# Spin diffusion in a field gradient: the Genack–Redfield equations

A flip-flop between two nuclear spins in different fields conserves their total magnetic moment but changes their Zeeman energy. The difference passes to the dipolar interaction, and this couples the diffusion of magnetisation to the dipolar spin temperature. At each **Predict**, write down your answer before reading the step that follows.

## 1. Premises and conventions

Identical spins $I$, with gyromagnetic ratio $\gamma>0$ and number density $n$, occupy fixed sites $\mathbf r_p$. A static field of magnitude $B(\mathbf r)$ points along $z$. The Hamiltonian is

$$
\mathcal H=-\hbar\gamma\sum_p B(\mathbf r_p)I_p^z+\mathcal H_d ,
$$

$$
\mathcal H_d=\sum_{p<q}b_{pq}\left[2I_p^zI_q^z-\tfrac12\left(I_p^+I_q^-+I_p^-I_q^+\right)\right],
$$

where the $b_{pq}$ are dipolar coupling energies. The terms $I_p^\pm I_q^\mp$ are the flip-flops; each raises one spin and lowers another, so $\mathcal H$ conserves $\sum_p I_p^z$.

The magnetisation $M$ is the $z$ component of magnetic moment per unit volume. Inverse temperatures are in energy units, $\beta=1/k_BT$, and that of the lattice is $\beta_0$. The strength of $\mathcal H_d$ is measured by a local field $B_L$, defined in Section 2. The results hold under six premises.

1. **High field.** $B\gg B_L$, and the dipolar interaction is represented by its secular part $\mathcal H_d$.
2. **Local equilibrium.** Each small region has a Zeeman inverse temperature $\beta_Z$ and a dipolar inverse temperature $\beta_d$. They vary slowly over the distance $a$ between exchanging spins and over the time $1/\gamma B_L$.
3. **High spin temperature.** The density operator is expanded to first order in $\beta_Z$ and $\beta_d$, which requires $I\hbar\gamma B|\beta_Z|\ll1$ and $I\hbar\gamma B_L|\beta_d|\ll1$.
4. **Incoherent flip-flops.** A flip-flop conserves total energy and exchanges the Zeeman mismatch with the dipolar reservoir at the position of the pair. A transition and its reverse have the same probability per unit time. We require $a|\nabla B|\ll B_L$ and take these probabilities to be independent of the gradient, with an isotropic second moment in space.
5. **Dipolar diffusion.** The dipolar energy density $E_d$ has its own current, $\mathbf j_d=-D_d\nabla E_d$, with constant $D_d\ge0$.
6. **Lattice contact.** $M$ and $E_d$ relax to their thermal values with uniform time constants $T_1$ and $T_{1D}$, where $T_{1D}\le T_1$.

## 2. The two reservoirs

Write $\xi=\beta_ZB$. By premise 2, a small region of volume $\Omega$ has the density operator

$$
\rho\propto\exp\Big(\hbar\gamma\sum_p\xi(\mathbf r_p)I_p^z-\beta_d\mathcal H_d\Big). \tag{1}
$$

> **Predict.** To first order, does $M$ depend on $\beta_d$? Does $E_d$ depend on $\xi$?

Let $\langle A\rangle_0=\mathrm{Tr}A/\mathrm{Tr}\,1$. The exponent in (1) is traceless, so to first order the mean of a traceless operator is $\langle\cdot\rangle_0$ of its product with that exponent. We need

$$
\langle I_p^zI_q^z\rangle_0=\tfrac13I(I+1)\,\delta_{pq},\qquad \langle I_p^z\mathcal H_d\rangle_0=0 .
$$

The second trace vanishes because every term of $\mathcal H_d$ contains a traceless operator of a spin other than $p$. Both answers are therefore no:

$$
M=C\xi,\qquad E_d=-CB_L^2\beta_d, \tag{2}
$$

$$
C=\tfrac13n\hbar^2\gamma^2I(I+1),\qquad B_L^2=\frac{\langle\mathcal H_d^2\rangle_0}{C\,\Omega}.
$$

Here $C$ is the Curie constant, and the last equation defines $B_L$ from the secular interaction. The Zeeman energy density is $E_Z=-MB$. By (2), adding energy to the dipolar reservoir lowers $\beta_d$.

## 3. The magnetisation current

> **Predict.** In thermal equilibrium $M=C\beta_0B$, which is not uniform. Fick's law, $\mathbf j=-D\nabla M$, would then give a current in equilibrium. What term is missing, and which temperature belongs in it?

Consider a flip-flop that lowers spin $p$ and raises spin $q$. It carries the moment $\hbar\gamma$ along $\mathbf r_{pq}=\mathbf r_q-\mathbf r_p$ and changes the Zeeman energy by $-\hbar\gamma(B_q-B_p)$. By premise 4 the dipolar energy changes by $+\hbar\gamma(B_q-B_p)$.

According to (1), the probability of the final state is $e^{\Delta}$ times that of the initial state, where

$$
\Delta=\hbar\gamma\left[(\xi_q-\xi_p)-\beta_d(B_q-B_p)\right]\simeq\hbar\gamma\,\mathbf r_{pq}\cdot(\nabla\xi-\beta_d\nabla B).
$$

The second form keeps the first term of the Taylor expansion in $\mathbf r_{pq}$.

Let $W_{pq}$ be the mean number of such events per unit time in one direction at infinite temperature. Forward and reverse transition probabilities are equal, so reverse events are $e^\Delta$ times as frequent as forward events. To first order the net rate from $p$ to $q$ is

$$
\nu_{pq}=W_{pq}\left(1-e^{\Delta}\right)\simeq-W_{pq}\Delta .
$$

The current density is moment times displacement times net rate, summed over the pairs in unit volume:

$$
\mathbf j=\frac n2\sum_q\hbar\gamma\,\mathbf r_{pq}\,\nu_{pq}
=-\frac{n\hbar^2\gamma^2}{2}\sum_qW_{pq}\,\mathbf r_{pq}\left[\mathbf r_{pq}\cdot(\nabla\xi-\beta_d\nabla B)\right].
$$

The factor $\tfrac12$ counts each pair once. Isotropy replaces the tensor $\sum_qW_{pq}\mathbf r_{pq}\mathbf r_{pq}$ by $\tfrac13\sum_qW_{pq}r_{pq}^2$ times the unit tensor. With $M=C\xi$ this gives

$$
\mathbf j=-D\left(\nabla M-C\beta_d\nabla B\right),\qquad D=\frac{\sum_qW_{pq}r_{pq}^2}{2I(I+1)}. \tag{3}
$$

The missing term contains the dipolar temperature, because the dipolar reservoir supplies or absorbs the energy mismatch. In thermal equilibrium $\beta_d=\beta_0$ and $\nabla M=C\beta_0\nabla B$, so the two terms cancel. In a uniform field (3) reduces to Fick's law.

## 4. The energy balance

> **Predict.** Magnetisation flows towards higher field. Does $\beta_d$ rise or fall?

Leave out the lattice for this step. Conservation of the total moment gives $\partial_tM=-\nabla\cdot\mathbf j$. Since $B$ is static,

$$
\partial_tE_Z=B\,\nabla\cdot\mathbf j=\nabla\cdot(B\mathbf j)-\mathbf j\cdot\nabla B .
$$

Thus Zeeman energy is carried by the current $-B\mathbf j$ and is released at the rate $\mathbf j\cdot\nabla B$ per unit volume. By premise 4 the released energy enters the dipolar reservoir at the same place:

$$
\partial_tE_d+\nabla\cdot\mathbf j_d=\mathbf j\cdot\nabla B .
$$

The source terms cancel in the sum of the two balances, so the total energy is conserved. A current towards higher field heats the dipolar reservoir, and $\beta_d$ falls.

Insert $E_d=-CB_L^2\beta_d$, use premise 5, and restore the lattice terms of premise 6. The result is the pair of **Genack–Redfield equations**, with $\mathbf j$ given by (3):

$$
\partial_tM=-\nabla\cdot\mathbf j-\frac{M-C\beta_0B}{T_1}, \tag{4}
$$

$$
\partial_t\beta_d=-\frac{\mathbf j\cdot\nabla B}{CB_L^2}+D_d\nabla^2\beta_d-\frac{\beta_d-\beta_0}{T_{1D}}. \tag{5}
$$

## 5. The direction of the feedback

> **Predict.** The current changes $\beta_d$, and $\beta_d$ changes the current. Can this loop amplify a disturbance?

Measure the departures from thermal equilibrium by two variables of the same dimension,

$$
u=\frac MC-\beta_0B,\qquad v=B_L(\beta_d-\beta_0).
$$

The terms in $\beta_0$ cancel in (3), leaving $\mathbf j=-CD\,\mathbf J$ with $\mathbf J=\nabla u-v\,\nabla B/B_L$. Equations (4) and (5) become

$$
\partial_tu=D\,\nabla\cdot\mathbf J-\frac u{T_1},\qquad
\partial_tv=D\,\frac{\mathbf J\cdot\nabla B}{B_L}+D_d\nabla^2v-\frac v{T_{1D}}. \tag{6}
$$

Multiply the first equation by $u$ and the second by $v$, add them, and integrate over a region whose boundary neither current crosses. Integration by parts turns $Du\,\nabla\cdot\mathbf J$ into $-D\,\mathbf J\cdot\nabla u$. This combines with $Dv\,\mathbf J\cdot\nabla B/B_L$ to give $-D|\mathbf J|^2$, so

$$
\frac{d}{dt}\int\frac{u^2+v^2}{2}\,d^3r=-\int\left[D|\mathbf J|^2+D_d|\nabla v|^2+\frac{u^2}{T_1}+\frac{v^2}{T_{1D}}\right]d^3r\le0 . \tag{7}
$$

The integrated square of a disturbance cannot grow. Without lattice contact the right side vanishes when $\mathbf J=0$ and $D_d\nabla v=0$. These conditions allow $u$ to keep a slope, provided that $v$ balances it.

## 6. The quench in a uniform gradient

Take $B=B(0)+Gx$ with $G>0$, and let $u$ and $v$ depend on $x$ and $t$. Then $J=\partial_xu-v/\ell$, where

$$
\ell=\frac{B_L}{G}
$$

is the distance over which the applied field changes by one local field. The coefficients of (6) are now constant, so we try

$$
u=U(t)\cos kx,\qquad v=-V(t)\sin kx .
$$

The current is $j=CDQ\sin kx$, with $Q=kU-V/\ell$. Substitution in (6) gives

$$
\dot U=-DkQ-\frac U{T_1},\qquad
\dot V=\frac D\ell\,Q-\left(D_dk^2+\frac1{T_{1D}}\right)V. \tag{8}
$$

We start with $U(0)=U_0$ and $V(0)=0$: the magnetisation is modulated, and the dipolar reservoir is at the lattice temperature.

> **Predict.** Set $D_d=0$ and remove the lattice contact. Fick's law would erase the modulation in a time $1/Dk^2$. How much of it do equations (8) erase?

In this case two combinations of (8) decouple:

$$
\dot Q=-\frac Q\tau,\qquad \frac{d}{dt}\left(U+k\ell V\right)=0,\qquad \frac1\tau=D\left(k^2+\frac1{\ell^2}\right).
$$

Hence $Q=kU_0e^{-t/\tau}$ and $U+k\ell V=U_0$. Solving these two linear relations for $U$ and $V$ gives

$$
U=U_0\,\frac{1+k^2\ell^2e^{-t/\tau}}{1+k^2\ell^2},\qquad
V=U_0\,\frac{k\ell\left(1-e^{-t/\tau}\right)}{1+k^2\ell^2}. \tag{9}
$$

The current dies away in the time $\tau$, and the fraction erased is $k^2\ell^2/(1+k^2\ell^2)$. A modulation with $k\ell\gg1$ is almost wholly erased, whereas one with $k\ell\ll1$ survives almost unchanged. In the final state flip-flops continue, but $\beta_d$ has shifted until $\nabla M=C\beta_d\nabla B$, and forward and reverse events balance.

> **Predict.** How far does a localised excess of magnetisation spread before it stops?

Let the uniform gradient extend over many lengths $\ell$ on both sides of the excess. The origin of $x$ is arbitrary in (6), so by (9) each Fourier component of the initial profile is multiplied by $1/(1+k^2\ell^2)$. This factor is the Fourier transform of a two-sided exponential:

$$
\int_{-\infty}^{\infty}\frac{e^{-|y|/\ell}}{2\ell}\cos ky\,dy=\frac1{1+k^2\ell^2}.
$$

The convolution theorem then gives

$$
u(x,\infty)=\int_{-\infty}^{\infty}\frac{e^{-|x-x'|/\ell}}{2\ell}\,u(x',0)\,dx'. \tag{10}
$$

The kernel has unit area and variance $2\ell^2$. **Transport is quenched after a distance of order $\ell=B_L/|\nabla B|$.** The coefficient $D$ sets the time this takes and does not enter the final profile.

## 7. How transport resumes

> **Predict.** Lattice contact and dipolar diffusion both reduce $V$, which lets the current flow again. If they act slowly, does the resulting transport rate depend on $D$?

Keep all terms of (8). Factor $e^{-t/T_1}$ out of both amplitudes, and define the restoring rate

$$
R=D_dk^2+\frac1{T_{1D}}-\frac1{T_1},
$$

which is non-negative by premises 5 and 6. The remaining time dependence is a sum of exponentials $e^{-\lambda t}$, where $\lambda$ is an eigenvalue of

$$
\begin{pmatrix}Dk^2&-Dk/\ell\\-Dk/\ell&D/\ell^2+R\end{pmatrix}.
$$

The trace is $S=1/\tau+R$ and the determinant is $Dk^2R$. Therefore

$$
\lambda^2-S\lambda+Dk^2R=0,\qquad \lambda_\pm=\tfrac12\left(S\pm\sqrt{S^2-4Dk^2R}\right). \tag{11}
$$

With $U(0)=U_0$, the amplitude has the form

$$
U=U_0\,e^{-t/T_1}\left[w\,e^{-\lambda_-t}+(1-w)\,e^{-\lambda_+t}\right]. \tag{12}
$$

For $V(0)=0$, the initial slope from (8) requires $w\lambda_-+(1-w)\lambda_+=Dk^2$. The weight of the slow part is thus $w=(\lambda_+-Dk^2)/(\lambda_+-\lambda_-)$.

To bound the slow rate, evaluate the quadratic in (11) at $\lambda=1/\tau$. Its value there is $-RD/\ell^2\le0$, so $1/\tau$ lies between the roots. Using $\lambda_+\ge1/\tau$ in the product $\lambda_+\lambda_-=Dk^2R$ gives

$$
\lambda_-\le Dk^2\tau R=\frac{k^2\ell^2}{1+k^2\ell^2}\,R. \tag{13}
$$

After the quench, transport can therefore proceed no faster than the restoring rate permits. For $R\tau\ll1$ the fast root tends to $1/\tau$, and (13) becomes an equality to first order in $R\tau$. If also $k\ell\ll1$,

$$
\lambda_-\simeq\ell^2\left(\frac1{T_{1D}}-\frac1{T_1}\right)k^2+D_d\,\ell^2k^4 . \tag{14}
$$

The coefficient $D$ has dropped out. For $T_1\gg T_{1D}$ the first term is diffusion with the coefficient $\ell^2/T_{1D}$, which adds the variance $2\ell^2$ of (10) once in every interval $T_{1D}$. The second term comes from the flow of dipolar energy between heated and cooled regions, and it varies as $k^4$.

In the opposite limit, $R\tau\gg1$, the fast root approaches $R$ and $\lambda_-$ approaches $Dk^2$. When the dipolar reservoir is held at the lattice temperature, $v=0$ and the current obeys Fick's law for $u$, $\mathbf j=-CD\nabla u$.

## 8. A periodic field

Let $B$ be a triangular wave that rises with slope $G$ from a minimum at $x=0$ to a maximum at $x=L$ and then falls symmetrically. Take $u(x,0)=U_0\cos kx$ with $k=\pi/L$, and $v(x,0)=0$. Mirror symmetry about the extrema makes $j$ and $j_d$ vanish there, so the interval $0<x<L$ is a closed cell.

For $D_d=0$, the current $j\propto\sin kx$ meets the boundary conditions, and (9) and (12) apply as they stand. For $D_d>0$ there is the further condition $\partial_xv=0$ at both ends, which the sine does not meet.

> **Predict.** In this closed cell, can dipolar diffusion erase the modulation without help from the lattice?

Remove the lattice contact and let an overbar denote the cell average. Conservation of the moment keeps $\bar u=0$. By (7), the final state has $J=0$ and a uniform $v=v_f$, so that

$$
u_f=v_f\,\frac{x-L/2}{\ell}.
$$

By (2), the mean energy density differs from its thermal value by $-C\left(\overline{uB}+B_L\bar v\right)$. Because $\bar u=0$, we may replace $B$ here by $G(x-L/2)$, so the quantity $\overline{u\,(x-L/2)}/\ell+\bar v$ is conserved. The averages needed are

$$
\overline{(x-L/2)\cos kx}=-\frac{2L}{\pi^2},\qquad \overline{(x-L/2)^2}=\frac{L^2}{12}.
$$

Equating the initial and final values of the conserved quantity gives

$$
-\frac{2L}{\pi^2\ell}\,U_0=v_f\left(1+\frac{L^2}{12\ell^2}\right).
$$

The surviving cosine amplitude is $U_f=2\,\overline{u_f\cos kx}=-4Lv_f/\pi^2\ell$, that is,

$$
\frac{U_f}{U_0}=\frac{96}{\pi^4}\,\frac1{1+12\ell^2/L^2}. \tag{15}
$$

For $\ell\ll L$ most of the modulation survives, whatever the positive value of $D_d$. Dipolar diffusion spreads the released energy through the cell, but removing that energy takes the lattice.

## 9. Illustration: a model of ⁹³Nb spins in mixed-state niobium

Represent the field of a static vortex array by the triangular wave of Section 8, with the maxima standing for rows of vortices. All the parameters in the table are assumed, so the results belong to this model and are not properties of niobium.

| Assumed parameter | Value |
|---|---|
| Spin $I$ | 4.5 |
| Gyromagnetic ratio $\gamma$ | 6 × 10⁷ s⁻¹ T⁻¹ |
| Distance $a$ between exchanging spins | 0.3 nm |
| Local field $B_L$ | 0.3 mT |
| Mean field $\bar B$ | 0.25 T |
| Field difference $GL$ from minimum to maximum | 5 mT |
| Half period $L$ | 50 nm |
| Diffusion coefficient $D$ | 100 nm²/s |
| $T_1$ | 30 s |
| $T_{1D}$ | 10 s |
| Lattice temperature | 1 K |
| Initial modulation $U_0/\beta_0\bar B$ | 0.1 |

**Scales.** The gradient is 0.100 mT/nm, so the quench length $\ell$ is 3 nm and $k\ell$ is 0.188. The quench time $\tau$ is 0.0869 s, compared with a Fick time $1/Dk^2$ of 2.53 s.

The ratios that premises 1 to 4 require to be small are:

- $B_L/\bar B$, equal to 0.0012;
- $1/(\gamma B_L\tau)$, equal to 6.4 × 10⁻⁴;
- $I\hbar\gamma\bar B\beta_0$, equal to 5.2 × 10⁻⁴;
- $a/\ell$, equal to 0.10.

Equation (9) gives $V\le U_0/2$, so the dipolar reservoir stays within premise 3 during the quench.

**Without the lattice.** For $D_d=0$, equation (9) shows that the current stops with the fraction 0.966 of the modulation still present. The initial excess lies at the field minimum, so magnetisation flows towards higher field and heats the dipolar reservoir. At the middle of the cell the final value is

$$
\frac{\beta_d}{\beta_0}=1-\frac{U_0}{\beta_0\bar B}\,\frac{\bar B}{B_L}\,\frac{k\ell}{1+k^2\ell^2},
$$

which equals −14.2. Erasing 3.4 per cent of the modulation has driven the local dipolar temperature negative. For $D_d>0$, equation (15) gives a surviving fraction of 0.945.

> **Predict.** Restore the lattice contact, with $D_d=0$. Will the modulation last for about the Fick time, or for about $T_1$?

**With the lattice.** The restoring rate $R$ is 0.0667 s⁻¹. Equation (11) gives a fast rate $\lambda_+$ of 11.6 s⁻¹ and a slow rate $\lambda_-$ of 0.00227 s⁻¹, and the slow part has the weight 0.966. The last row of the table follows from (12).

| Description | Long-time decay rate | Lifetime (s) | $U/U_0$ after 10 s |
|---|---|---|---|
| No transport | $1/T_1$ | 30.0 | 0.717 |
| Fick's law for $u$ | $1/T_1+Dk^2$ | 2.34 | 0.0138 |
| Coupled equations | $1/T_1+\lambda_-$ | 28.1 | 0.677 |

In this model Fick's law would shorten the lifetime from $T_1$ by a factor of 12.8. With the dipolar energy balance included, the transport rate is smaller than $Dk^2$ by a factor of 174, and the lifetime falls short of $T_1$ by 6.4 per cent.

The modulation first falls as Fick's law predicts, then bends away to a much slower decay once the current is quenched, after a time of order $\tau$. The figure shows $U/U_0$ from (12) for field differences $GL$ of 5, 2 and 1 mT, with $D_d=0$ and the other parameters as assumed above, together with the curves for Fick's law and for no transport. The steeper the gradient, the earlier the quench comes and the closer the amplitude stays to pure lattice relaxation, $e^{-t/T_1}$.

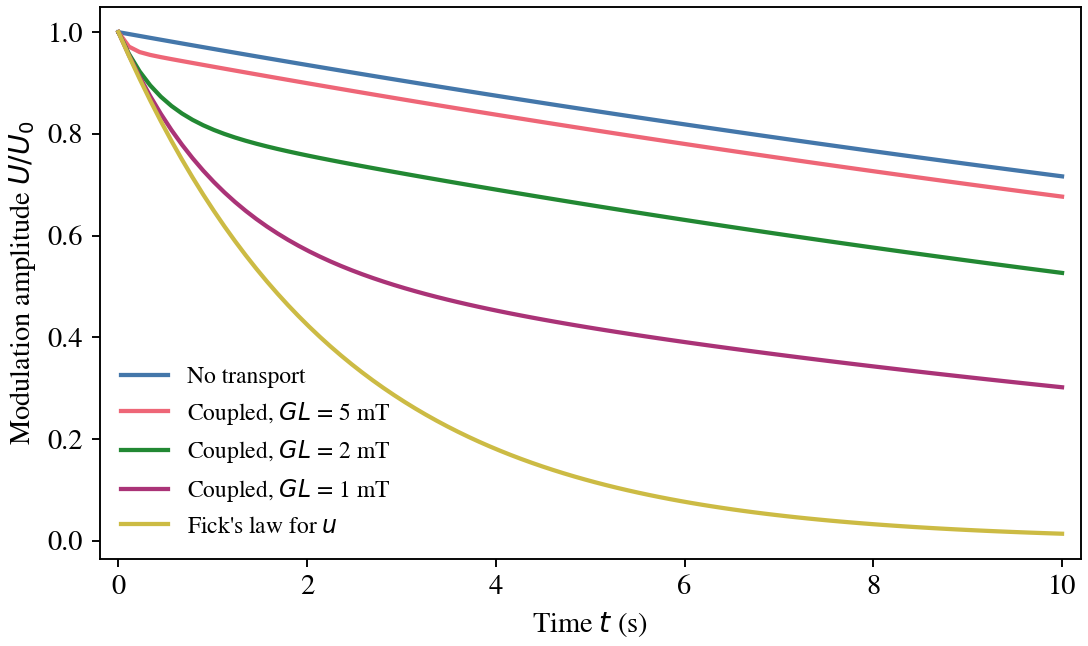

